# Intra- and intervalley tunnelling from the valley phase difference

## Statement

One electron occupies a pair of quantum dots, $L$ and $R$, in a model silicon quantum well. Each dot supplies one orbital in each of two bulk valleys, which lie at wave vectors $\pm k_0$ along the growth axis $z$. In dot $j$ the two valleys are mixed by a complex matrix element $\Delta_j=|\Delta_j|e^{i\phi_j}$, whose argument $\phi_j$ is the **valley phase**. The mixing gives each dot a lower valley eigenstate $g$ and an upper one $e$, separated by the **valley splitting** $2|\Delta_j|$.

**Theorem.** Let the bare tunnelling conserve the bulk valley index and have the real amplitude $t>0$, and let $\delta\phi=\phi_R-\phi_L$. Under premises P1 to P4 below, the tunnelling matrix elements between like valley eigenstates ($g$–$g$, $e$–$e$) and between unlike ones ($g$–$e$, $e$–$g$) have the moduli

$$
t_{\rm intra}=t\left|\cos\frac{\delta\phi}{2}\right|,\qquad
t_{\rm inter}=t\left|\sin\frac{\delta\phi}{2}\right|,
\tag{1}
$$

and therefore

$$
t_{\rm intra}^2+t_{\rm inter}^2=t^2 .
\tag{2}
$$

The labels "intra" and "inter" refer to the eigenstates $g$ and $e$ of the separate dots. Both amplitudes arise from tunnelling that leaves the bulk valley unchanged.

**Corollary 1 (level spectrum).** For $0<|\delta\phi|<\pi$, tunnelling turns each of the four crossings between a level of $L$ and a level of $R$ into an anticrossing. The gap is $2t_{\rm intra}$ for like levels and $2t_{\rm inter}$ for unlike levels, with relative corrections of order $t^2$ as $t\to0$ at fixed valley splittings.

**Corollary 2 (disordered wells).** Under the further premise P5, $\delta\phi$ is uniformly distributed. The ensemble means of $t_{\rm intra}^2$ and $t_{\rm inter}^2$ are both $t^2/2$, and the median of $|\delta\phi|$ is $\pi/2$.

## Premises and conventions

**P1. State space.** The electron moves in the space spanned by four orthonormal states $|j,v\rangle$, with dot index $j=L,R$ and bulk valley index $v=\pm$. The Hamiltonian $H$ does not act on spin, which is omitted.

**P2. Time reversal.** There is no magnetic field. The Hamiltonian commutes with the antiunitary operator $K$ of complex conjugation, which reverses wave vectors. The basis is chosen so that $K|j,\pm\rangle=|j,\mp\rangle$.

**P3. Valley coupling.** The element that mixes the valleys within dot $j$ is

$$
\Delta_j=\langle j,+|H|j,-\rangle=|\Delta_j|e^{i\phi_j},
$$

and it is nonzero in both dots, so that both phases are defined. The valley phase is the full argument of this element. We abbreviate $a=|\Delta_L|$ and $b=|\Delta_R|$. The detuning $\varepsilon$ is the mean level of $L$ minus the mean level of $R$, and the zero of energy lies midway between these two means. Changing $\varepsilon$ leaves the other matrix elements fixed.

**P4. Valley-conserving tunnelling.** The elements between the dots are diagonal in the bulk valley index:

$$
\langle L,v|H|R,v'\rangle=t_v\,\delta_{vv'},\qquad t_+=te^{i\theta},\quad t>0 ,
$$

where $\delta_{vv'}$ is the Kronecker symbol. The amplitude $t$ is the matrix element itself, so two degenerate levels coupled by $t$ split by $2t$.

**P5. Disorder (used for Corollary 2).** In an ensemble of disordered wells, $\Delta_L$ and $\Delta_R$ are independent random variables. Each has the zero-mean circular Gaussian density $(\pi\Lambda^2)^{-1}\exp(-|\Delta_j|^2/\Lambda^2)$ in the complex plane, with root-mean-square modulus $\Lambda$. The amplitude $t_+$ is the same throughout the ensemble.

## Proof of the theorem

### Step 1. The Hamiltonian in the bulk valley basis

Because $K$ is antiunitary and commutes with $H$, any two states $|\alpha\rangle$ and $|\beta\rangle$ satisfy

$$
\langle K\alpha|H|K\beta\rangle=\langle\alpha|H|\beta\rangle^* .
$$

Take $|\alpha\rangle=|\beta\rangle=|j,+\rangle$. A diagonal element of $H$ is real, so the two valleys of one dot have the same diagonal energy. By P3 this is $+\varepsilon/2$ in $L$ and $-\varepsilon/2$ in $R$.

Next take $|\alpha\rangle=|L,+\rangle$ and $|\beta\rangle=|R,+\rangle$. This gives $t_-=t_+^*$, so the two valleys tunnel with equal modulus and opposite phase.

Finally, the choice $|\alpha\rangle=|j,+\rangle$, $|\beta\rangle=|j,-\rangle$ gives $\langle j,-|H|j,+\rangle=\Delta_j^*$. Hermiticity already requires this, so time reversal puts no restriction on the valley phases.

In the order $(L+,\,L-,\,R+,\,R-)$ the Hamiltonian is therefore

$$
H=\begin{pmatrix}
\varepsilon/2&\Delta_L&te^{i\theta}&0\\
\Delta_L^*&\varepsilon/2&0&te^{-i\theta}\\
te^{-i\theta}&0&-\varepsilon/2&\Delta_R\\
0&te^{i\theta}&\Delta_R^*&-\varepsilon/2
\end{pmatrix}.
\tag{3}
$$

### Step 2. Making the tunnelling real

Premise P2 leaves one phase $\chi_j$ free in each dot, because the replacement

$$
|j,\pm\rangle\to e^{\pm i\chi_j}|j,\pm\rangle
$$

preserves the relation $K|j,\pm\rangle=|j,\mp\rangle$. Inserting it into the definitions in P3 and P4 gives

$$
\phi_j\to\phi_j-2\chi_j,\qquad \theta\to\theta+\chi_R-\chi_L .
$$

A single valley phase thus depends on the choice of basis. In the combination

$$
\delta\phi=\phi_R-\phi_L+2\theta \pmod{2\pi}
\tag{4}
$$

the changes cancel, since $\phi_R-\phi_L$ loses $2(\chi_R-\chi_L)$ and $2\theta$ gains the same amount. This invariant is the argument of the product of matrix elements around the closed path $L+,\,R+,\,R-,\,L-,\,L+$:

$$
t_+\,\Delta_R\,t_-^*\,\Delta_L^*=t^2ab\,e^{i\delta\phi}.
$$

Choosing $\chi_R-\chi_L=-\theta$ makes the tunnelling real and positive and reduces (4) to $\delta\phi=\phi_R-\phi_L$. The theorem's assumption of a real $t$ therefore costs no generality: in a basis with complex tunnelling, (1) holds with $\delta\phi$ taken from (4).

From here on $\theta=0$, and the branch of $\phi_R$ is chosen so that $-\pi<\delta\phi\le\pi$. With $\mathbb 1$ the $2\times2$ unit matrix, (3) takes the block form

$$
H=\begin{pmatrix}\frac{\varepsilon}{2}\mathbb 1+h_L&t\,\mathbb 1\\ t\,\mathbb 1&-\frac{\varepsilon}{2}\mathbb 1+h_R\end{pmatrix},
\qquad
h_j=|\Delta_j|\begin{pmatrix}0&e^{i\phi_j}\\ e^{-i\phi_j}&0\end{pmatrix}.
\tag{5}
$$

### Step 3. Valley eigenstates of one dot

For $\sigma=\pm1$, direct multiplication gives

$$
h_j\begin{pmatrix}e^{i\phi_j/2}\\ \sigma e^{-i\phi_j/2}\end{pmatrix}
=|\Delta_j|\begin{pmatrix}\sigma e^{i\phi_j/2}\\ e^{-i\phi_j/2}\end{pmatrix}
=\sigma|\Delta_j|\begin{pmatrix}e^{i\phi_j/2}\\ \sigma e^{-i\phi_j/2}\end{pmatrix},
$$

where the last equality uses $\sigma^2=1$. The eigenvalues of $h_j$ are $\mp|\Delta_j|$, which confirms the splitting $2|\Delta_j|$. The lower state has $\sigma=-1$ and the upper state has $\sigma=+1$. We normalise them as

$$
\begin{aligned}
|j,g\rangle&=\frac{e^{i\phi_j/2}|j,+\rangle-e^{-i\phi_j/2}|j,-\rangle}{i\sqrt2},\\
|j,e\rangle&=\frac{e^{i\phi_j/2}|j,+\rangle+e^{-i\phi_j/2}|j,-\rangle}{\sqrt2}.
\end{aligned}
\tag{6}
$$

The factor $i$ in the first line makes $|j,g\rangle$ invariant under $K$, as $|j,e\rangle$ is, so both wave functions are real. Each eigenstate has weight $1/2$ in each bulk valley. The eigenstates of the two dots differ in the relative phase of their two valley components.

If the basis wave functions have the form $F_j(\mathbf r)e^{\pm ik_0z}$ with a real envelope $F_j$, the states (6) are the standing waves

$$
\psi_{j,g}=\sqrt2\,F_j\sin\!\left(k_0z+\frac{\phi_j}{2}\right),\qquad
\psi_{j,e}=\sqrt2\,F_j\cos\!\left(k_0z+\frac{\phi_j}{2}\right).
$$

A valley phase difference $\delta\phi$ then displaces the oscillation in one dot relative to that in the other by the phase $\delta\phi/2$.

### Step 4. Tunnelling between the eigenstates

Consider a state in $L$ with valley components $(l_+,l_-)$ and a state in $R$ with components $(r_+,r_-)$. By (5), the matrix element of $H$ between them is

$$
t\,(l_+^*r_++l_-^*r_-).
$$

For the states (6), the $+$ valley contributes the phase factor $e^{-i\phi_L/2}e^{i\phi_R/2}=e^{i\delta\phi/2}$, and the $-$ valley contributes its complex conjugate. For like states the two terms add. In the $g$–$g$ element the two minus signs cancel and the prefactors $1/(-i)$ and $1/i$ multiply to one, so

$$
\langle L,g|H|R,g\rangle=\langle L,e|H|R,e\rangle
=\frac t2\left(e^{i\delta\phi/2}+e^{-i\delta\phi/2}\right)=t\cos\frac{\delta\phi}{2}.
$$

For unlike states one minus sign and one factor of $i$ remain:

$$
\langle L,e|H|R,g\rangle=\frac{t}{2i}\left(e^{i\delta\phi/2}-e^{-i\delta\phi/2}\right)=t\sin\frac{\delta\phi}{2},
$$

$$
\langle L,g|H|R,e\rangle=\frac{t}{-2i}\left(e^{i\delta\phi/2}-e^{-i\delta\phi/2}\right)=-t\sin\frac{\delta\phi}{2}.
$$

Taking moduli proves (1). The eigenvalues of each $h_j$ are nondegenerate by P3, so each eigenstate is fixed up to a phase factor, and such factors leave the moduli unchanged. In particular, adding $2\pi$ to one valley phase reverses the signs of both states (6) of that dot and has no effect on (1).

### Step 5. The sum rule

Let $U_j$ be the unitary matrix whose columns are the valley components of $|j,g\rangle$ and $|j,e\rangle$. With $c=\cos(\delta\phi/2)$ and $s=\sin(\delta\phi/2)$, Step 4 says that the tunnelling block in the eigenbasis is

$$
T=U_L^\dagger\,(t\,\mathbb 1)\,U_R=t\begin{pmatrix}c&-s\\ s&c\end{pmatrix}.
\tag{7}
$$

This is $t$ times a rotation through $\delta\phi/2$. Since $U_L^\dagger U_R$ is unitary, $TT^\dagger=t^2\mathbb 1$. Each diagonal element of this identity is the sum of the squared couplings from one state of $L$ to both states of $R$, which proves (2). The valley phases divide a fixed total $t^2$ between the two channels. ∎

The whole Hamiltonian, in the order $(Lg,\,Le,\,Rg,\,Re)$, is now

$$
H'=\begin{pmatrix}
\varepsilon/2-a&0&tc&-ts\\
0&\varepsilon/2+a&ts&tc\\
tc&ts&-\varepsilon/2-b&0\\
-ts&tc&0&-\varepsilon/2+b
\end{pmatrix}.
\tag{8}
$$

The passage from (5) to (8) is a change of basis and involves no expansion. Within P1 to P4, equations (1) and (2) hold for every detuning and for every ratio of $t$ to the valley splittings.

Two special cases follow from (8). At $\delta\phi=0$ the matrix separates into a $g$–$g$ block and an $e$–$e$ block, each with coupling $t$. At $\delta\phi=\pi$ it separates into the blocks $(Lg,Re)$ and $(Le,Rg)$. The lower states of the two dots then belong to different blocks and are uncoupled, however large $t$ is.

## Proof of Corollary 1

### Step 6. The characteristic polynomial

For an energy $E$, put $x=E-\varepsilon/2$ and $y=E+\varepsilon/2$. The off-diagonal blocks of (5) are multiples of the unit matrix and commute with the diagonal blocks. The block determinant formula for commuting blocks then gives

$$
P(E)=\det(E-H)=\det\!\left(M-t^2\mathbb 1\right),\qquad M=(x\mathbb 1-h_L)(y\mathbb 1-h_R).
$$

For a $2\times2$ matrix, $\det(M-t^2\mathbb 1)=\det M-t^2\operatorname{tr}M+t^4$. The determinant of $M$ is the product $(x^2-a^2)(y^2-b^2)$. Each $h_j$ is traceless, and

$$
\operatorname{tr}(h_Lh_R)=\Delta_L\Delta_R^*+\Delta_L^*\Delta_R=2ab\cos\delta\phi ,
$$

so $\operatorname{tr}M=2xy+2ab\cos\delta\phi$. Hence

$$
P(E)=(x^2-a^2)(y^2-b^2)-2t^2\,(xy+ab\cos\delta\phi)+t^4 .
\tag{9}
$$

The phases enter the spectrum through $\cos\delta\phi$. The energy levels therefore do not distinguish $\delta\phi$ from $-\delta\phi$.

### Step 7. The polynomial at a crossing

Label one level in each dot by $\sigma_L$ and $\sigma_R$, with $-1$ for $g$ and $+1$ for $e$. At $t=0$ their energies are $\varepsilon/2+\sigma_La$ and $-\varepsilon/2+\sigma_Rb$. They cross at the detuning and energy

$$
\varepsilon_*=\sigma_Rb-\sigma_La,\qquad E_*=\frac S2,\qquad S=\sigma_La+\sigma_Rb .
\tag{10}
$$

We define the gap $G$ as the separation, at $\varepsilon=\varepsilon_*$, of the two eigenvalues that tend to $E_*$ as $t\to0$. The other two eigenvalues stay at distances that tend to $2a$ and $2b$ from $E_*$.

Write $E=E_*+tw$ with a dimensionless $w$. Then $x=\sigma_La+tw$ and $y=\sigma_Rb+tw$, and the pieces of (9) become

$$
x^2-a^2=tw\,(2\sigma_La+tw),\qquad y^2-b^2=tw\,(2\sigma_Rb+tw),
$$

$$
xy=\sigma_L\sigma_R\,ab+Stw+t^2w^2 .
$$

Inserting these, dividing by $t^2$ and collecting powers of $t$ turns $P=0$ into

$$
D\,(w^2-w_0^2)+2tS\,w\,(w^2-1)+t^2(w^2-1)^2=0,
\tag{11}
$$

where

$$
D=4\sigma_L\sigma_R\,ab,\qquad w_0^2=\frac{1+\sigma_L\sigma_R\cos\delta\phi}{2},\qquad w_0\ge0 .
$$

By the half-angle formulas, $w_0=|c|$ for like levels ($\sigma_L\sigma_R=1$) and $w_0=|s|$ for unlike levels ($\sigma_L\sigma_R=-1$). Thus $tw_0$ is $t_{\rm intra}$ or $t_{\rm inter}$ respectively. The amplitudes (1) have reappeared from the determinant, without use of the eigenstates (6).

### Step 8. The gap

For $0<|\delta\phi|<\pi$ we have $w_0>0$, so at $t=0$ equation (11) has the two simple roots $\pm w_0$. By the implicit function theorem they continue to functions $w_\pm(t)$ that are analytic near $t=0$. Insert $w_+=w_0+w_1t+w_2t^2+\dots$ and put $q=1-w_0^2$. The terms of first and second order in $t$ give

$$
2Dw_0w_1-2Sw_0q=0,
$$

$$
D\,(w_1^2+2w_0w_2)+2S\,(3w_0^2-1)\,w_1+q^2=0 .
$$

Solving them in turn, with $q+2(3w_0^2-1)=5w_0^2-1$, yields

$$
w_1=\frac{Sq}{D},\qquad
w_2=-\frac{q}{2Dw_0}\left[q+(5w_0^2-1)\frac{S^2}{D}\right].
$$

Equation (11) is unchanged when $w$ and $t$ both change sign, so $w_-(t)=-w_+(-t)$. In the gap $G=t\,[w_+(t)-w_-(t)]$ the odd coefficients of $w_+$ therefore cancel. The term $w_1$ moves both levels by the same amount, and

$$
G=2tw_0\left\{1-\frac{q\,t^2}{2Dw_0^2}\left[q+(5w_0^2-1)\frac{S^2}{D}\right]+O(t^4)\right\}.
\tag{12}
$$

The leading term is $2t_{\rm intra}$ or $2t_{\rm inter}$, and the relative correction is of order $t^2$. ∎

Reversing both $\sigma_L$ and $\sigma_R$ changes the sign of $S$ and preserves $D$ and $w_0$. In (11) this is undone by $w\to-w$. The two like crossings therefore share one gap, $G_{\rm intra}$, and the two unlike crossings share another, $G_{\rm inter}$. To leading order in (12), the pair determines the bare amplitude and the size of the phase difference:

$$
t\simeq\frac12\sqrt{G_{\rm intra}^2+G_{\rm inter}^2},\qquad
|\delta\phi|\simeq2\arctan\frac{G_{\rm inter}}{G_{\rm intra}} .
\tag{13}
$$

## Proof of Corollary 2

In polar coordinates the area element of the complex plane is $|\Delta_j|\,d|\Delta_j|\,d\phi_j$, and the density in P5 does not contain $\phi_j$. Each valley phase is therefore uniform on the circle and independent of the corresponding modulus.

For a fixed $\phi_L$, equation (4) obtains $\delta\phi$ from $\phi_R$ by a rigid rotation of the circle. Since $\phi_R$ is uniform and independent of $\phi_L$, the difference $\delta\phi$ is uniform on $(-\pi,\pi]$ for every $\phi_L$, and hence also in the whole ensemble. It is independent of both valley splittings.

Averaging (1) over this distribution gives

$$
\overline{t_{\rm intra}^2}=\frac{t^2}{2\pi}\int_{-\pi}^{\pi}\cos^2\frac{\varphi}{2}\,d\varphi=\frac{t^2}{2},
$$

and (2) then gives $\overline{t_{\rm inter}^2}=t^2/2$. The modulus $|\delta\phi|$ is uniform on $[0,\pi]$, so its median is $\pi/2$. ∎

The full distribution of the coupling follows in the same way. For $0\le\eta\le1$, the condition $t_{\rm intra}<\eta t$ means $|\delta\phi|>2\arccos\eta$, so

$$
\Pr(t_{\rm intra}<\eta t)=1-\frac2\pi\arccos\eta=\frac2\pi\arcsin\eta .
\tag{14}
$$

Setting $\eta=1/2$ shows that in one third of the ensemble the lower states of the two dots are coupled by less than half the bare amplitude. Setting $\eta=1/\sqrt2$ shows that $t_{\rm inter}$ exceeds $t_{\rm intra}$ in half of the ensemble.

## Numerical illustration: disordered-well dots with $\delta\phi=\pi/2$

Take a pair of dots with the median phase difference of the disordered ensemble, $\delta\phi=\pi/2$. The assumed parameters of the model are the valley splittings $2a$ = 0.2 meV and $2b$ = 0.12 meV and the bare amplitude $t$ = 0.01 meV. The results below belong to this model.

Equation (1) gives equal amplitudes in the two channels,

$t_{\rm intra}=t_{\rm inter}=t/\sqrt2$ = 0.007071 meV,

so each channel carries half of $t^2$. To leading order all four gaps equal $\sqrt2\,t$ = 0.01414 meV. With equal valley phases, the like gaps would be $2t$ = 0.020 meV and the unlike levels would cross.

The four anticrossings of Corollary 1 appear when the eigenvalues $E_1<E_2<E_3<E_4$ of (5) are plotted against the detuning, here for $\delta\phi=\pi/2$, $2a$ = 0.2 meV, $2b$ = 0.12 meV and $t$ = 0.01 meV. The like levels anticross at $\varepsilon$ = -0.04 meV ($Le$–$Re$, upper two curves) and 0.04 meV ($Lg$–$Rg$, lower two curves), and the unlike levels at -0.16 meV ($Le$–$Rg$) and 0.16 meV ($Lg$–$Re$), both between the middle two curves. All four gaps are nearly equal, although the bare tunnelling conserves the bulk valley index.

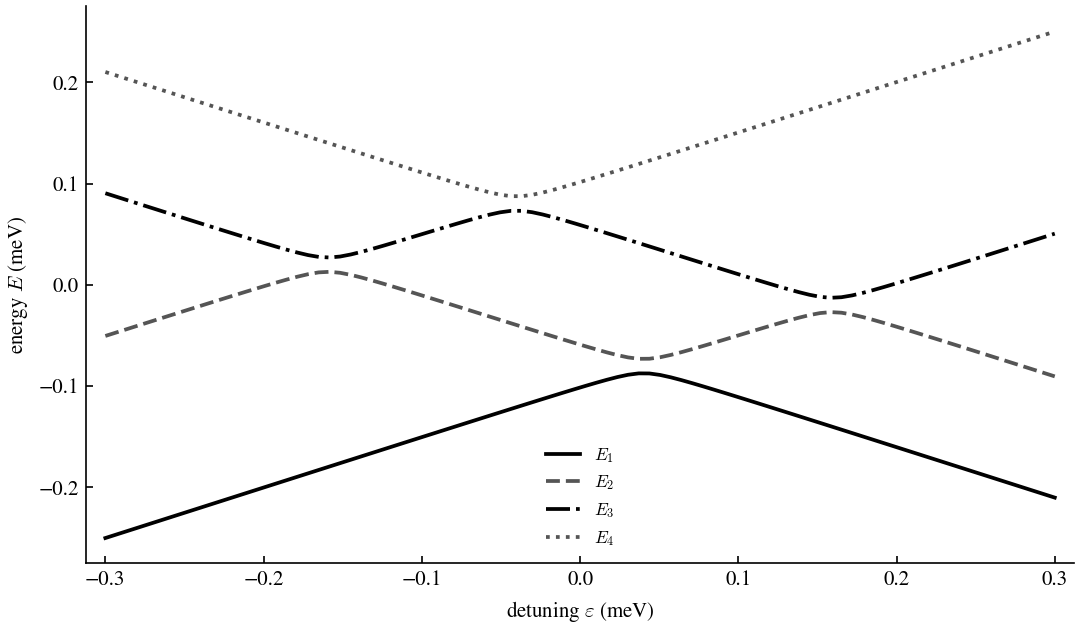

The table lists the crossing detunings from (10), the gaps from (12) including the $t^2$ correction, and the gaps from numerical diagonalisation of (5) with $\phi_L=0$ and $\phi_R=\pi/2$.

| Crossing | Type | $\varepsilon_*$ (meV) | $G$ from (12) (meV) | $G$ by diagonalisation (meV) |
|---|---|---|---|---|
| $Le$–$Rg$ | unlike | -0.16 | 0.01415 | 0.01415 |
| $Le$–$Re$ | like | -0.04 | 0.01408 | 0.01408 |
| $Lg$–$Rg$ | like | 0.04 | 0.01408 | 0.01408 |
| $Lg$–$Re$ | unlike | 0.16 | 0.01415 | 0.01415 |

The diagonalised like gaps lie 0.44% below $\sqrt2\,t$, and the unlike gaps lie 0.083% above it. Equation (12) reproduces all four to better than one part in $10^4$.

Inserting the diagonalised gaps into (13) returns $t\simeq$ 0.00998 meV and $|\delta\phi|/\pi\simeq$ 0.502, both within one per cent of the model's values. Half the gap of the two lower states, $G_{\rm intra}/2$ = 0.00704 meV, is by itself 30% smaller than $t$. The remainder of the sum (2) appears in the gaps between unlike valley states.